# Spin susceptibility with statically screened exchange

## Statement

Take a paramagnetic electron gas at zero temperature on a uniform neutralising background, with free-electron mass $m$ and Fermi wave number $k_F=1/(\alpha r_sa_0)$, where $a_0$ is the Bohr radius and $\alpha=[4/(9\pi)]^{1/3}$. Treat the interaction $v(q)=e^2/[\varepsilon_0(q^2+\kappa^2)]$ (SI units) in the Hartree–Fock approximation, holding $\kappa$ fixed as the spins polarise. The linear spin susceptibility $\chi$ and its Pauli value $\chi_P$ obey

$$\frac{\chi_P}{\chi}=1-I,\qquad I=L\int_0^1\frac{x\,dx}{x+b}=L\left[1-b\ln\left(1+\frac1b\right)\right],$$

with $L=\alpha r_s/\pi$ and $b=\kappa^2/4k_F^2$. Thomas–Fermi screening gives $b=L$. Then $\chi_P/\chi$ falls monotonically from 1 to 1/2 as $r_s$ grows, and the Stoner criterion $I=1$ is never met.

## Question

At lithium's density, $r_s=$ 3.25, the Thomas–Fermi-screened model has $L=$ 0.539 and an enhancement $S=\chi/\chi_P=$ 1.3058. How does $S$ respond to each change?

- (a) Heating by 100 K acts through the density alone, with lithium's compiled room-temperature linear expansion coefficient, 46 ppm/K (Wikipedia), taken as constant.
- (b) Compression multiplies $r_s$ by 0.9.
- (c) The background acquires an assumed relative permittivity $\varepsilon=$ 2.
- (d) $\kappa$ is doubled at fixed density.
- (e) $\kappa$ is halved at fixed density.

In (a)–(c) the screening keeps its Thomas–Fermi form.

## Reasoning

Write $b=\eta L$, where $\eta=\kappa^2/\kappa_{TF}^2$ and $\kappa_{TF}$ is the Thomas–Fermi wave number. The integrand $Lx/(x+\eta L)$ rises with $L$ and falls with $\eta$, and $S=1/(1-I)$ follows it.

Expansion raises $L$, so (a) raises $S$, while (b) lowers it. The permittivity replaces $e^2$ by $e^2/\varepsilon$, hence $L$ by $L/\varepsilon$ at $\eta=1$, so (c) lowers $S$. Change (d) sets $\eta=4$ and lowers $S$; change (e) sets $\eta=1/4$ and raises it.

Differentiation gives the sizes:

$$d\ln S=S\,(P\,d\ln L-Q\,d\ln\eta),$$

$$P=L\int_0^1\frac{x^2\,dx}{(x+b)^2},\qquad Q=Lb\int_0^1\frac{x\,dx}{(x+b)^2}.$$

Both are positive and $P+Q=I$, so $SP$ and $SQ$ lie below $SI=S-1$. At the starting point, where $\eta=1$ and hence $S<2$, the response to a small change is therefore less than proportional, with $SP=$ 0.154 and $SQ=$ 0.152.

## Calculation

The linear estimate uses these two slopes; the full value uses the closed form of $I$.

| Change | Predicted sign | $100\,\Delta\ln S$, linear | $100\,\Delta\ln S$, full | New $S$ |
|---|---|---|---|---|
| (a) heating | + | 0.0708 | 0.0709 | 1.3068 |
| (b) compression | − | −1.63 | −1.61 | 1.285 |
| (c) permittivity | − | −10.7 | −9.61 | 1.186 |
| (d) $\kappa$ doubled | − | −21.0 | −16.6 | 1.106 |
| (e) $\kappa$ halved | + | 21.0 | 21.8 | 1.624 |

## Proof

Electrons of spin $\sigma$ fill a sphere of radius $k_\sigma$, with Fermi level

$$E(k_\sigma)=\frac{\hbar^2k_\sigma^2}{2m}-\int_{k'<k_\sigma}\frac{d^3k'}{(2\pi)^3}\,v(|\mathbf k-\mathbf k'|),\qquad |\mathbf k|=k_\sigma .$$

A weak field $B$ shifts the two levels by $\mp\mu_BB$ and the radii to $k_F\pm\delta k$. Equilibrium requires $E'(k_F)\,\delta k=\mu_BB$. The magnetisation is proportional to $\delta k$, so $\chi_P/\chi=mE'(k_F)/(\hbar^2k_F)$.

Let $\langle\cdots\rangle$ average over the Fermi surface, with $\theta$ the angle between $\mathbf k$ and $\mathbf k'$. Enlarging the sphere contributes $-k_F^2\langle v\rangle/2\pi^2$ to $E'$. Moving $\mathbf k$ outward is equivalent to displacing the sphere oppositely and contributes $+k_F^2\langle v\cos\theta\rangle/2\pi^2$. Hence

$$I=\frac{mk_F}{2\pi^2\hbar^2}\,\langle v\,(1-\cos\theta)\rangle .$$

The variable $x=\sin^2(\theta/2)$ is uniformly distributed on $[0,1]$, with $1-\cos\theta=2x$ and $v=e^2/[4\varepsilon_0k_F^2(x+b)]$. Inserting $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ gives the stated integral.

The density of states $N_0=mk_F/(\pi^2\hbar^2)$ gives $\kappa_{TF}^2=e^2N_0/\varepsilon_0=4k_F/(\pi a_0)$, so $b=L$ for $\kappa=\kappa_{TF}$.

At fixed $\eta$ the integrand $Lx/(x+\eta L)$ rises monotonically from 0 towards $x/\eta$ as $L$ grows, so $I$ rises towards $1/(2\eta)$. For $\eta=1$ this limit is 1/2, which completes the proof. The Stoner criterion is met at finite density precisely when $\eta<1/2$; with $\eta=1/4$, as in (e), it is met at $r_s=$ 14.9.

Only the most weakly screened gas, $\eta=1/4$, crosses the Stoner line in the plot of $\chi_P/\chi=1-I$ against $r_s$ at fixed $\eta$; beyond the crossing, the negative values mean that the paramagnetic state is unstable. Each curve falls from 1 towards $1-1/(2\eta)$, so the Thomas–Fermi curve levels off at 1/2 and the borderline curve, $\eta=1/2$, approaches zero without reaching it. At lithium's density, $r_s=$ 3.25, all four are still positive, and the curves for $\eta=4$ and $\eta=1/4$ give $1/S$ for changes (d) and (e).

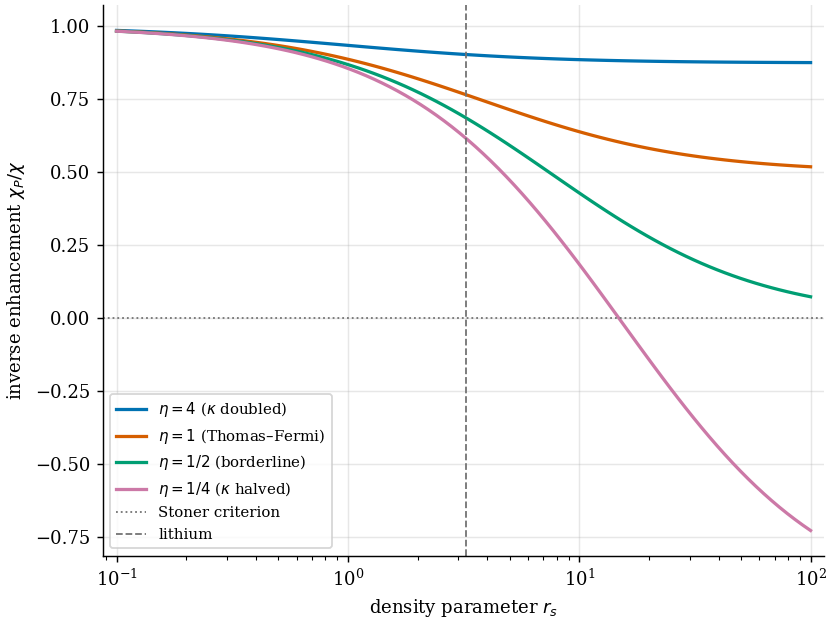

